ION ENERGY SPECTRUM OF AN ISOTHERMALLY EXPANDING DROPLET PLASMA

1. Result

A spherical plasma cloud holds N ions of mass m, each with charge +Ze. Its ion density at distance r from the centre is

n(r,t) = N π^(−3/2) R^(−3) exp(−r²/R²),

where R(t) is the radius at which the density has dropped to 1/e of its central value. The cloud starts from rest with R = R₀ and expands while its electrons stay at the uniform, constant temperature Tₑ. When the radius has grown to R, the number of ions per unit kinetic energy E is

dN/dE = (2N/√π) E^(1/2) Eₘ^(−3/2) exp(−E/Eₘ),

Eₘ = 2 Z k Tₑ ln(R/R₀).

Here k is the Boltzmann constant, e > 0 is the elementary charge, and E counts the directed motion of an ion. A dot denotes a time derivative.

Eₘ is the kinetic energy of an ion located at r = R. It is a scale of the spectrum and no upper limit, since the Gaussian has ions beyond r = R and these are faster.

Three properties follow from the formula.

• Most probable energy. Setting the derivative of ln(dN/dE) to zero gives 1/(2E) − 1/Eₘ = 0, so the maximum lies at E = Eₘ/2.

• Mean energy. With ∫₀^∞ E^(3/2) exp(−E/Eₘ) dE = (3√π/4) Eₘ^(5/2), the mean is ⟨E⟩ = (3/2) Eₘ.

• Fraction above a chosen energy. With x = E/Eₘ, the fraction of ions with energy above E is

F(x) = erfc(√x) + 2 √(x/π) exp(−x).

Its derivative is −2 √(x/π) exp(−x), which is minus the normalised spectrum in the variable x, and F vanishes as x → ∞.

The spectrum belongs to the instant at which the radius is R. If the electron pressure is removed at that instant and no other force acts, each ion keeps its velocity and the spectrum stays as it is.

2. Values for a tin droplet

A tin droplet has an initial diameter d = 30 µm, and each of its atoms, of mass 118.71 amu, is ionised to Z = 10. With an assumed mass density ρ = 7000 kg/m³ the droplet supplies

N = π ρ d³/(6m) = 5.02 × 10¹⁴ ions.

The model lets these ions start as a Gaussian cloud at rest with an assumed radius R₀ = 60 µm. The assumed electron temperature is kTₑ = 30 eV, and the isothermal phase is assumed to end at R = 600 µm. The results below are those of this model.

• Energy scale: Eₘ = 1.38 keV.
• Most probable energy: Eₘ/2 = 0.691 keV.
• Mean energy: (3/2) Eₘ = 2.07 keV.
• Kinetic energy of all ions: (3/2) N Eₘ = 0.167 J.
• Fraction of ions above 5 keV: F = 0.0647.

The radius enters through a logarithm. Doubling the final radius adds 2 Z k Tₑ ln 2 = 0.416 keV to Eₘ, whereas doubling Tₑ at fixed R/R₀ doubles Eₘ.

3. First derivation: equations of motion of the ion fluid

Step 1. The force on an ion.

Let φ(r,t) be the electric potential and nₑ the electron density. Electron inertia is neglected, so the electric force on the electrons balances their pressure gradient. With the ideal-gas pressure nₑkTₑ and uniform Tₑ,

e nₑ ∂φ/∂r = k Tₑ ∂nₑ/∂r,

or e ∂φ/∂r = k Tₑ ∂(ln nₑ)/∂r.

Quasi-neutrality sets nₑ = Zn. Since Z is constant, ln nₑ and ln n have the same gradient. The ions are cold and have no pressure of their own, so their radial velocity v obeys

m (∂v/∂t + v ∂v/∂r) = −Z e ∂φ/∂r = −Z k Tₑ ∂(ln n)/∂r.

Define c² = Z k Tₑ/m. For the Gaussian density, ∂(ln n)/∂r = −2r/R², and the equation of motion becomes

∂v/∂t + v ∂v/∂r = 2c² r/R².

The acceleration points outward and is proportional to r.

Step 2. The velocity field and conservation of ions.

Try the velocity field v = r Ṙ/R. The density changes at a fixed place at the rate

∂n/∂t = n (Ṙ/R)(−3 + 2r²/R²).

The divergence of the ion flux is

(1/r²) ∂(r² n v)/∂r = (Ṙ/R)(3n + r ∂n/∂r) = n (Ṙ/R)(3 − 2r²/R²).

The two expressions add to zero, so the continuity equation is satisfied at every r for any function R(t).

Step 3. The equation for the radius.

For the same velocity field,

∂v/∂t = r (R̈/R − Ṙ²/R²),

v ∂v/∂r = r Ṙ²/R².

Their sum is r R̈/R. Equating it to 2c² r/R² removes the factor r and leaves

R̈ = 2c²/R.

One ordinary differential equation thus satisfies the equation of motion at all r. The Gaussian form is preserved, and its radius alone changes.

Step 4. The first integral.

Multiply by 2Ṙ:

d(Ṙ²)/dt = 4c² Ṙ/R = 4c² d(ln R)/dt.

The cloud starts with Ṙ = 0 at R = R₀, hence

Ṙ² = 4c² ln(R/R₀).

The initial acceleration 2c²/R₀ is positive, so R grows and the positive root applies. An ion at r = R has speed Ṙ and kinetic energy

Eₘ = ½ m Ṙ² = 2 m c² ln(R/R₀) = 2 Z k Tₑ ln(R/R₀).

A second integration gives the time needed to reach R. From dt = dR/[2c √(ln(R/R₀))] and the substitution R = R₀ exp(s²), for which dR = 2s R₀ exp(s²) ds,

t = (R₀/c) ∫ exp(s²) ds, taken from s = 0 to s = √(ln(R/R₀)).

For the droplet model c = 1.56 × 10⁴ m/s, the final expansion rate is Ṙ = 4.74 × 10⁴ m/s, and t = 16.3 ns. The electrons have to be held at Tₑ for this time.

Step 5. From position to energy.

At a given instant an ion at r has energy

E = ½ m (r Ṙ/R)² = Eₘ r²/R².

E increases with r, so each energy belongs to one spherical shell. With u = r/R, the number of ions in a shell is

dN = 4π r² n dr = (4N/√π) u² exp(−u²) du.

Now u = (E/Eₘ)^(1/2) and du = dE/[2 (E Eₘ)^(1/2)]. Substitution gives

dN/dE = (4N/√π)(E/Eₘ) exp(−E/Eₘ)/[2 (E Eₘ)^(1/2)]

= (2N/√π) E^(1/2) Eₘ^(−3/2) exp(−E/Eₘ).

This is the stated spectrum, with the stated Eₘ.

Step 5, from position to energy, gives the spectra plotted here, divided by N and on a logarithmic energy axis, for three radii of the droplet model with Z = 10, kTₑ = 30 eV and R₀ = 60 µm held fixed. As the cloud grows from the smallest to the largest of these radii, the maximum moves from 0.208 keV to 0.691 keV and becomes lower.

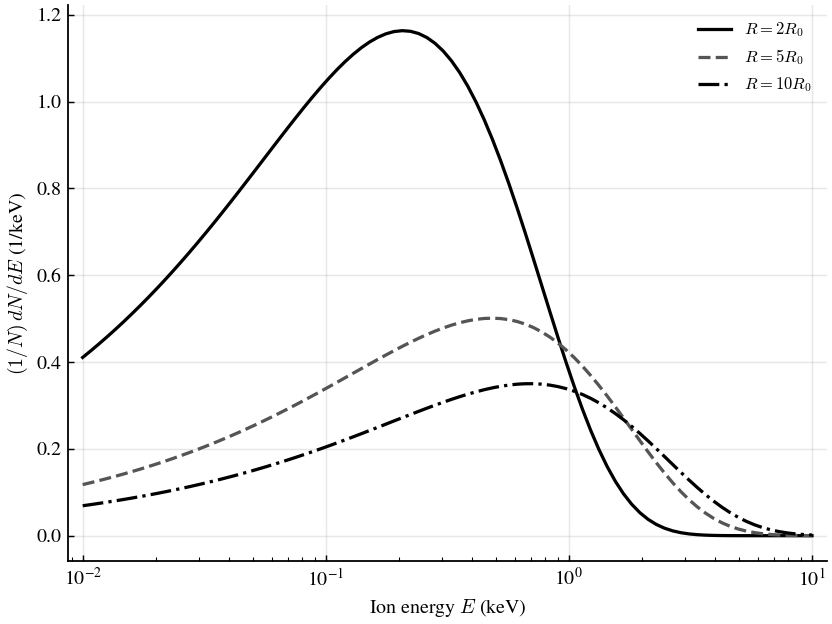

4. Second derivation: energy balance and statistics of three velocity components

This route uses no electric potential and no equation of motion. It starts from the premise that the density is the Gaussian of section 1 at all times, and it finds the energy scale from the first and second laws of thermodynamics.

Step 1. Each ion keeps its relative position.

The number of ions inside radius r is N G(r/R), where

G(u) = (4/√π) ∫₀^u w² exp(−w²) dw

is an increasing function of u. The motion is radial and shells do not cross, so the number of ions inside the shell of a given ion stays constant. Therefore G(r/R), and with it r/R, is constant for that ion. Its position vector is R ξ with a constant vector ξ, and its velocity vector is Ṙ ξ.

Step 2. The distribution of the velocity components.

The fraction of ions with relative position in d³ξ is π^(−3/2) exp(−ξ²) d³ξ. Since ξ² = ξ₁² + ξ₂² + ξ₃², this distribution is a product of three equal factors. The three components are statistically independent, and each has the probability density π^(−1/2) exp(−ξᵢ²).

Define Eₘ = ½ m Ṙ², with a value yet to be found. The kinetic energy of an ion is

E = Eₘ (ξ₁² + ξ₂² + ξ₃²).

Step 3. The spectrum from its Laplace transform.

For s ≥ 0, form the average of exp(−sE) over all ions. By independence it is the third power of the average for one component:

π^(−1/2) ∫ exp[−(1 + sEₘ) ξ₁²] dξ₁ = (1 + sEₘ)^(−1/2),

with the integral over the whole line. Therefore

⟨exp(−sE)⟩ = (1 + sEₘ)^(−3/2).

To find the energy distribution with this transform, use

∫₀^∞ E^(1/2) exp(−pE) dE = Γ(3/2) p^(−3/2), Γ(3/2) = √π/2,

and set p = s + 1/Eₘ. Because p^(−3/2) = Eₘ^(3/2) (1 + sEₘ)^(−3/2), the function

(2/√π) Eₘ^(−3/2) E^(1/2) exp(−E/Eₘ)

has the required transform. A probability distribution on E ≥ 0 is determined by its Laplace transform, so this function is the normalised spectrum. Multiplication by N gives dN/dE.

Step 4. The kinetic energy of the cloud.

The mean energy is minus the derivative of the transform at s = 0:

⟨E⟩ = (3/2) Eₘ.

The cloud started from rest, so its gain in ion kinetic energy is K = (3/2) N Eₘ.

Step 5. The entropy gained by the electrons.

The ZN electrons form a classical ideal gas at the fixed temperature Tₑ. Its entropy is

S = k ∫ nₑ [5/2 − ln(nₑ Λ³)] d³r,

where Λ depends on Tₑ and constants alone. Quasi-neutrality gives the electrons the same Gaussian shape, so nₑ = ZN R^(−3) g(ξ) with g(ξ) = π^(−3/2) exp(−ξ²). The integral ∫ nₑ d³r = ZN is constant, and

∫ nₑ ln nₑ d³r = −3 Z N ln R + constant.

The entropy therefore rises between R₀ and R by

ΔS = 3 Z N k ln(R/R₀).

Step 6. The energy balance.

No entropy is produced inside the plasma, so the heat received from the drive is

Q = Tₑ ΔS = 3 Z N k Tₑ ln(R/R₀).

The internal energy of a classical ideal gas depends on its temperature and particle number, and both are fixed. The cloud expands into vacuum and does no work on surroundings. With field energy and electron flow energy neglected, the heat Q appears as ion kinetic energy:

(3/2) N Eₘ = 3 Z N k Tₑ ln(R/R₀).

Division by (3/2) N gives

Eₘ = 2 Z k Tₑ ln(R/R₀).

Inserted into the spectrum of step 3, this completes the second derivation.

5. What each route assumes

Premises of both routes

• The charge state Z is the same for all ions and does not change during the expansion.
• The ions are cold: their thermal energy and pressure are set to zero.
• The electrons are a classical ideal gas at one uniform and constant temperature.
• The plasma is quasi-neutral, nₑ = Zn.
• Electron inertia is neglected, and speeds are non-relativistic.
• No background gas slows the ions, and the flow is free of viscosity.

Premises of the first route

The density is Gaussian and the ions are at rest at the start. The electrons are in force balance at every point. The flow is taken to be the smooth solution constructed in section 3. The route derives that the Gaussian shape persists, and it also yields the time t.

Premises of the second route

The Gaussian shape is a premise for all times, together with radial motion without crossing of shells. The first and second laws are applied to the whole cloud, with no internal entropy production. No local force balance is required. The route does not show that the Gaussian persists, and it gives Eₘ as a function of R without the time at which R is reached.

Three checks of the premises in the droplet model

Classical electrons. The central electron density is ZN/(π^(3/2) R³), and it is highest at the start. The Fermi energy there is

E_F = ħ² (3π² nₑ)^(2/3)/(2mₑ) = 0.945 eV,

which is below one tenth of kTₑ. It falls as the cloud expands.

Electron inertia. Electrons and ions share the same flow velocity, so the electron flow carries the fraction Z mₑ/m = 4.62 × 10⁻⁵ of the ion kinetic energy.

Quasi-neutrality. As a criterion, require the local Debye length λ to be smaller than the density scale length |n/(∂n/∂r)| = R/(2u), with u = r/R. Let λ₀ be the Debye length at the centre, λ₀ = [ε₀ k Tₑ/(nₑ e²)]^(1/2). The density falls as exp(−u²), so λ = λ₀ exp(u²/2). The two lengths are equal at the value u* that solves

2u* exp(u*²/2) = R/λ₀.

At the final radius λ₀ = 19.9 nm and u* = 4.05. The criterion is met for energies below u*² Eₘ = 22.7 keV, and the formula places 1.7 × 10⁸ of the N ions above this energy.

The central density varies as R^(−3), so R/λ₀ varies as R^(−1/2) and was larger at earlier times. Each ion keeps its u, so an ion that meets the criterion at the final radius has met it throughout the expansion.